\section*{Charge sharing with a voltage-dependent cell dielectric}

\subsection*{Premises and result}

A one-transistor DRAM cell consists of a capacitor between a storage node and a plate, and an access transistor between the storage node and a bitline. The read is described by four premises.

\begin{enumerate}
\item The plate is held at half the supply voltage, $V_{DD}/2$, and every voltage is measured from this level. The voltage of the storage node is $u$, and its value before the read is $u_0\neq 0$. The two fully written levels are $u_0=\pm V_{DD}/2$.
\item The bitline has a constant capacitance $C_b>0$ to conductors at fixed potential. It is precharged to $V_{DD}/2$, which is zero in this convention, and then left floating.
\item The access transistor is a switch without capacitance of its own. When it conducts, storage node and bitline reach a common voltage $v$, the bitline signal. No charge leaves this pair of conductors during the read.
\item The charge $Q$ on the storage node is a single-valued function of $u$ with $Q(0)=0$, and the differential capacitance is
\begin{equation}\label{eq:C}
C(u)=\frac{\mathrm{d}Q}{\mathrm{d}u}=C_0\,(1-bu^2),\qquad C_0>0,\quad b>0,\quad bu^2<1 .
\end{equation}
The cell voltage stays in this range, in which $C(u)$ is positive.
\end{enumerate}

The transfer ratio $L$ and the nonlinearity parameter $x$ are defined by
\begin{equation}\label{eq:Lx}
L=\frac{C_0}{C_0+C_b},\qquad x=bu_0^2 ,
\end{equation}
and both lie between $0$ and $1$. The term linear cell means a cell with the same $C_0$ and with $b=0$.

\textbf{Result.} Under these premises the bitline signal is $v=v_1+O(b^2)$, where
\begin{equation}\label{eq:result}
v_1=L\,u_0\left[1-\frac{b\,u_0^2}{3}\,\bigl(1-L^3\bigr)\right].
\end{equation}
For every $x$ between $0$ and $1$, the first-order value $v_1$ overestimates the magnitude of the signal, by an amount that obeys
\begin{equation}\label{eq:bound}
0<|v_1|-|v|<\frac{1}{3}\,L^4\,b^2\,|u_0|^5 .
\end{equation}
Relative to the linear cell, the signal loses a fraction smaller than $x/3$. The retention time under a constant leakage current and a fixed sensing threshold loses a fraction larger than $x/3$.

Problems 1 to 3 prove \eqref{eq:result} and \eqref{eq:bound}. Problem 4 relates the signal to the formula for constant capacitances, Problem 5 treats retention, and Problem 6 applies the results to a model SrTiO$_3$ capacitor.

\subsection*{Problem 1. The stored charge}

A planar dielectric film of thickness $d$, free of space charge, lies between electrodes of area $A$. It carries the uniform field $E=u/d$, counted positive from the storage node to the plate. Its displacement $D$ vanishes at $E=0$, and its differential relative permittivity falls with the field as
\begin{equation}\label{eq:eps}
\frac{1}{\varepsilon_0}\frac{\mathrm{d}D}{\mathrm{d}E}=\varepsilon_r\left(1-\frac{E^2}{E_*^2}\right),\qquad |E|<E_* ,
\end{equation}
where $\varepsilon_0$ is the vacuum permittivity, $\varepsilon_r$ the zero-field dielectric constant and $E_*$ a characteristic field. Show that the capacitor obeys \eqref{eq:C} with
\begin{equation}\label{eq:C0b}
C_0=\frac{\varepsilon_0\varepsilon_r A}{d},\qquad b=\frac{1}{(E_*d)^2},
\end{equation}
and that it stores the charge
\begin{equation}\label{eq:Q}
Q(u)=C_0\left(u-\frac{b\,u^3}{3}\right).
\end{equation}

\textbf{Solution.} Integration of \eqref{eq:eps} from zero field gives
\begin{equation}
D=\varepsilon_0\varepsilon_r\left(E-\frac{E^3}{3E_*^2}\right).
\end{equation}
By Gauss's law the charge on the storage electrode is $Q=AD$. Substituting $E=u/d$ gives \eqref{eq:Q} with the constants \eqref{eq:C0b}, and differentiating with respect to $u$ gives \eqref{eq:C}. The condition $|E|<E_*$ is the same as $bu^2<1$. Conversely, \eqref{eq:Q} is the integral of \eqref{eq:C} with $Q(0)=0$, so it holds for any capacitor that satisfies the fourth premise, whatever its shape.

At the initial voltage the differential capacitance and the secant capacitance, defined as charge divided by voltage, are
\begin{equation}\label{eq:two}
C(u_0)=C_0(1-x),\qquad \frac{Q(u_0)}{u_0}=C_0\left(1-\frac{x}{3}\right).
\end{equation}
The stored charge thus falls below that of the linear cell by one third of the fraction by which the differential capacitance falls.

\subsection*{Problem 2. The charge balance}

Write the signal as $v=Lu_0\,y$. Show that $y$ satisfies
\begin{equation}\label{eq:cubic}
y=1-\frac{x}{3}+\frac{x}{3}\,L^3y^3 ,
\end{equation}
that this cubic has a single root in the range $bv^2<1$, and that the root obeys
\begin{equation}\label{eq:range}
1-\frac{x}{3}<y<1 .
\end{equation}
Show also that $y$ increases with $L$ at fixed $x$.

\textbf{Solution.} Count the bitline charge from its precharged state. Before the read the storage node holds $Q(u_0)$ and the bitline holds zero. After the read they hold $Q(v)$ and $C_bv$. Conservation of charge gives
\begin{equation}\label{eq:balance}
Q(u_0)=Q(v)+C_b\,v .
\end{equation}
Insert \eqref{eq:Q} and use $C_0+C_b=C_0/L$:
\begin{equation}
C_0\left(u_0-\frac{b\,u_0^3}{3}\right)=\frac{C_0}{L}\,v-\frac{C_0\,b\,v^3}{3}.
\end{equation}
Setting $v=Lu_0y$ and dividing by $C_0u_0$ yields \eqref{eq:cubic}. For $b=0$ it gives $y=1$. The linear cell therefore has the signal $Lu_0$, and $1-y$ is the fraction of that signal lost to the nonlinearity.

The solutions of \eqref{eq:cubic} are the zeros of
\begin{equation}
F(y)=y-1+\frac{x}{3}-\frac{x}{3}\,L^3y^3 .
\end{equation}
Since $bv^2=xL^2y^2$, the derivative is
\begin{equation}
F'(y)=1-xL^3y^2=1-L\,bv^2 ,
\end{equation}
which is positive throughout the range $bv^2<1$. Hence $F$ has at most one zero there. The interval from $1-x/3$ to $1$ lies inside this range, because $xL^2y^2<1$ on it, and at its ends
\begin{equation}
F\!\left(1-\frac{x}{3}\right)=-\frac{x}{3}\,L^3\left(1-\frac{x}{3}\right)^3<0,\qquad
F(1)=\frac{x}{3}\,\bigl(1-L^3\bigr)>0 .
\end{equation}
By the intermediate value theorem a zero lies between them, which proves \eqref{eq:range}. The fractional loss $1-y$ is therefore positive and smaller than $x/3$.

Implicit differentiation of $F=0$ at fixed $x$ gives
\begin{equation}\label{eq:dydL}
\frac{\partial y}{\partial L}=\frac{xL^2y^3}{1-xL^3y^2}>0 .
\end{equation}
A larger bitline capacitance lowers $L$ and so raises the fractional loss, which by \eqref{eq:cubic} tends to $x/3$ as $L\to0$. Equation \eqref{eq:cubic} is unchanged when $u_0$ changes sign, so the two written levels give signals of equal magnitude and opposite sign.

\subsection*{Problem 3. The first-order signal and its error}

Show that
\begin{equation}\label{eq:series}
y=1-\frac{1-L^3}{3}\,x-\frac{L^3\bigl(1-L^3\bigr)}{3}\,x^2+O(x^3),
\end{equation}
and prove \eqref{eq:result} and \eqref{eq:bound}.

\textbf{Solution.} The function $F$ is a polynomial in $x$ and $y$, and $F'=1$ at $x=0$. By the implicit function theorem the root has a power series $y=1+a_1x+a_2x^2+\dots$ near $x=0$. Then $y^3=1+3a_1x+O(x^2)$, and \eqref{eq:cubic} becomes
\begin{equation}
1+a_1x+a_2x^2=1-\frac{x}{3}+\frac{L^3}{3}\,x+L^3a_1x^2+O(x^3).
\end{equation}
Comparison of equal powers of $x$ gives
\begin{equation}
a_1=-\frac{1-L^3}{3},\qquad a_2=L^3a_1 ,
\end{equation}
which is \eqref{eq:series}. The part up to first order is
\begin{equation}
y_1=1-\frac{x}{3}\,\bigl(1-L^3\bigr),
\end{equation}
and multiplication by $Lu_0$ with $x=bu_0^2$ gives \eqref{eq:result}.

The two corrections in $y_1$ come from the two sides of \eqref{eq:balance}. The term $-x/3$ is the charge that the cell lacks at the initial voltage. The term $+xL^3/3$ arises because the cell also holds less charge than a linear one at the final voltage, and that difference goes to the bitline.

To bound the error, subtract \eqref{eq:cubic} from the expression for $y_1$:
\begin{equation}\label{eq:diff}
y_1-y=\frac{x}{3}\,L^3\bigl(1-y^3\bigr).
\end{equation}
By \eqref{eq:range}, $0<y<1$ and $1-y<x/3$, so that
\begin{equation}
0<1-y^3=(1-y)\bigl(1+y+y^2\bigr)<3(1-y)<x .
\end{equation}
It follows that $0<y_1-y<x^2L^3/3$. Both $y$ and $y_1$ are positive, so multiplication by $L|u_0|$ gives \eqref{eq:bound}. This argument uses no series and holds for every $x$ between $0$ and $1$.

\subsection*{Problem 4. The equivalent constant capacitance}

A cell of constant capacitance $C$ gives the signal $u_0C/(C+C_b)$. Find the value of $C$ for which this formula reproduces $v$. Show that the differential capacitance of \eqref{eq:two} gives too small a magnitude and the secant capacitance too large a one, and compare the losses to first order.

\textbf{Solution.} Define the chord capacitance between the initial and the final voltage,
\begin{equation}\label{eq:chord}
C_{\mathrm{ch}}=\frac{Q(u_0)-Q(v)}{u_0-v}
=C_0\left[1-\frac{b}{3}\bigl(u_0^2+u_0v+v^2\bigr)\right].
\end{equation}
The balance \eqref{eq:balance} then reads $C_{\mathrm{ch}}(u_0-v)=C_bv$, or
\begin{equation}
v=\frac{C_{\mathrm{ch}}}{C_{\mathrm{ch}}+C_b}\,u_0 ,
\end{equation}
so $C_{\mathrm{ch}}$ is the required value. Because $v/u_0=Ly$ lies between $0$ and $1$, the sum $u_0^2+u_0v+v^2$ lies between $u_0^2$ and $3u_0^2$. Therefore
\begin{equation}
C_0(1-x)<C_{\mathrm{ch}}<C_0\left(1-\frac{x}{3}\right).
\end{equation}
The ratio $C/(C+C_b)$ increases with $C$. Inserting the three capacitances and dividing by $L$ gives
\begin{equation}\label{eq:bracket}
y_{\mathrm{d}}=\frac{1-x}{1-Lx}\;<\;y\;<\;y_{\mathrm{s}}=\frac{1-x/3}{1-Lx/3},
\end{equation}
where $y_{\mathrm{d}}$ belongs to the differential and $y_{\mathrm{s}}$ to the secant capacitance. Their expansions are
\begin{equation}
y_{\mathrm{d}}=1-(1-L)\,x+O(x^2),\qquad
y_{\mathrm{s}}=1-\frac{1-L}{3}\,x+O(x^2).
\end{equation}
Since $1-L^3=(1-L)(1+L+L^2)$, the first-order loss in \eqref{eq:series} is $1+L+L^2$ times the secant estimate and $(1+L+L^2)/3$ times the differential estimate.

\subsection*{Problem 5. Retention time}

Let $u_0>0$. While the access transistor is off, a constant current $I_L$ drains the storage node. A read succeeds if the signal is at least a threshold $v_m$, which is positive and smaller than the signal $v$ of the freshly written cell. Find the retention time $t_r$, the longest wait after which a read succeeds, and show that it falls short of the value $t_0$ for the linear cell by a fraction larger than $x/3$.

\textbf{Solution.} After a wait $t$ the stored charge is $Q(u_0)-I_Lt$, and this replaces the left side of \eqref{eq:balance}. The right side increases with the signal, since its derivative $C(v)+C_b$ is positive. The signal therefore decreases with $t$, and it reaches $v_m$ when
\begin{equation}
Q(u_0)-I_Lt_r=Q(v_m)+C_bv_m .
\end{equation}
With \eqref{eq:Q} this gives
\begin{equation}\label{eq:tr}
t_r=\frac{C_0}{I_L}\left[u_0-\frac{v_m}{L}-\frac{b}{3}\bigl(u_0^3-v_m^3\bigr)\right],\qquad
t_0=\frac{C_0}{I_L}\left(u_0-\frac{v_m}{L}\right).
\end{equation}
No expansion in $b$ has been made. In terms of $r=v_m/u_0$, the fractional loss is
\begin{equation}\label{eq:tloss}
1-\frac{t_r}{t_0}=\frac{x}{3}\,\frac{1-r^3}{1-r/L}.
\end{equation}
The condition $v_m<v$ and \eqref{eq:range} give $0<r<L<1$. Hence $r^3<r/L<1$, the second factor in \eqref{eq:tloss} exceeds $1$, and the fractional loss exceeds $x/3$.

\subsection*{Problem 6. A model SrTiO$_3$ capacitor}

A cell is written to $u_0=0.5$ V, corresponding to a supply of 1.0 V. Its dielectric is a homogeneous film without interfacial layers that obeys \eqref{eq:eps}. For $\varepsilon_r$ take the compiled room-temperature static dielectric constant of bulk SrTiO$_3$, 310 (Hong 2013). The following are assumed parameters of the model: thickness $d=10$ nm, area $A=40000$ nm$^2$, characteristic field $E_*=1$ MV/cm, bitline capacitance $C_b=30$ fF, sensing threshold $v_m=80$ mV and leakage current $I_L=10$ fA. The results below belong to this model.

(a) Find $C_0$, $b$, $x$ and the stored charge. (b) Find the first-order signal and its error. (c) Compare with the constant-capacitance estimates. (d) Repeat (b) for assumed bitline capacitances of 10 fF and 3 fF. (e) Find the retention time for the original bitline.

\textbf{Solution.} (a) Equation \eqref{eq:C0b} gives $C_0=11.0$ fF and $b=1$ V$^{-2}$. The field in the written cell is 0.500 MV/cm, below $E_*$, and $x=0.250$, so the fourth premise is met. At this field the differential relative permittivity has fallen to 232.5. By \eqref{eq:Q} the stored charge is 5.03 fC, against 5.49 fC in the linear cell.

(b) The transfer ratio is $L=0.268$, and the linear cell gives $Lu_0=133.96$ mV. With $1-L^3=0.981$, equation \eqref{eq:result} gives
\begin{equation}
v_1=123.01\ \mathrm{mV}.
\end{equation}
By \eqref{eq:bound} this exceeds the signal by less than 0.054 mV. Numerical solution of the cubic \eqref{eq:cubic} gives $v=122.96$ mV, so the difference is 0.049 mV, within the bound. The signal loses 8.21\% of its linear value, below the limit $x/3$, which is 8.33\%. The opposite written level gives the same signal with a negative sign.

(c) By \eqref{eq:bracket}, the differential capacitance gives 107.7 mV and the secant capacitance 125.6 mV. These values lie below and above $v$, respectively. The chord capacitance \eqref{eq:chord}, which reproduces $v$, is 9.78 fF.

(d) The same formulas give the following values.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$C_b$ (fF) & $L$ & $Lu_0$ (mV) & $v_1$ (mV) & $v$ (mV) & bound \eqref{eq:bound} (mV) & $1-y$ (\%) \\
\hline
30 & 0.268 & 133.96 & 123.01 & 122.96 & 0.054 & 8.21 \\
10 & 0.523 & 261.67 & 242.99 & 242.35 & 0.78 & 7.38 \\
3 & 0.785 & 392.70 & 375.83 & 373.63 & 4.0 & 4.86 \\
\hline
\end{tabular}
\end{center}

The fractional loss decreases with decreasing bitline capacitance, as \eqref{eq:dydL} requires. The error $v_1-v$ grows from row to row and stays within its bound in each.

The exact loss $1-y$ stays between the two constant-capacitance estimates, near the differential one for a small bitline capacitance and near the secant one for a large one, where it approaches $x/3$ from below. The figure plots these losses against $C_b$ at fixed $C_0=11.0$ fF and $x=0.250$. The first-order loss $1-y_1$ is always too small, but it merges with the exact curve once $C_b$ is a few times $C_0$.

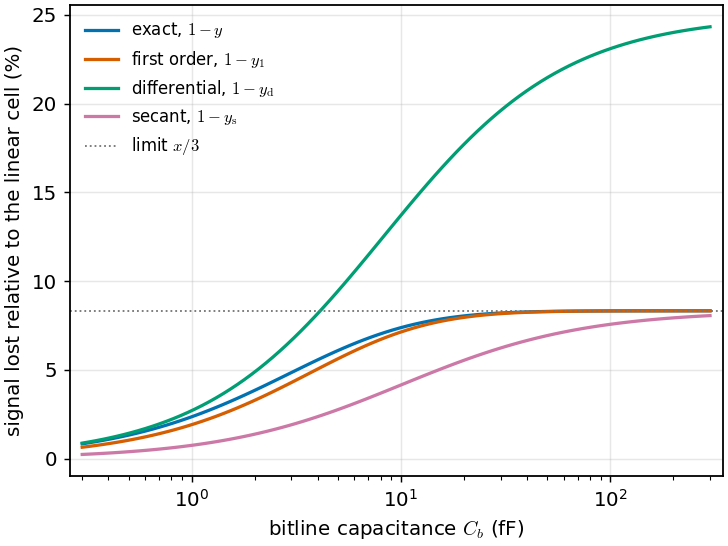

(e) The threshold lies below the signal found in (b), so \eqref{eq:tr} applies. It gives $t_0=221$ ms for the linear cell and $t_r=176$ ms for the nonlinear one. In this model SrTiO$_3$ cell at 0.5 V, the field-lowered permittivity thus reduces the bitline signal by 8.21\% and, by \eqref{eq:tloss}, the retention time by 20.6\%.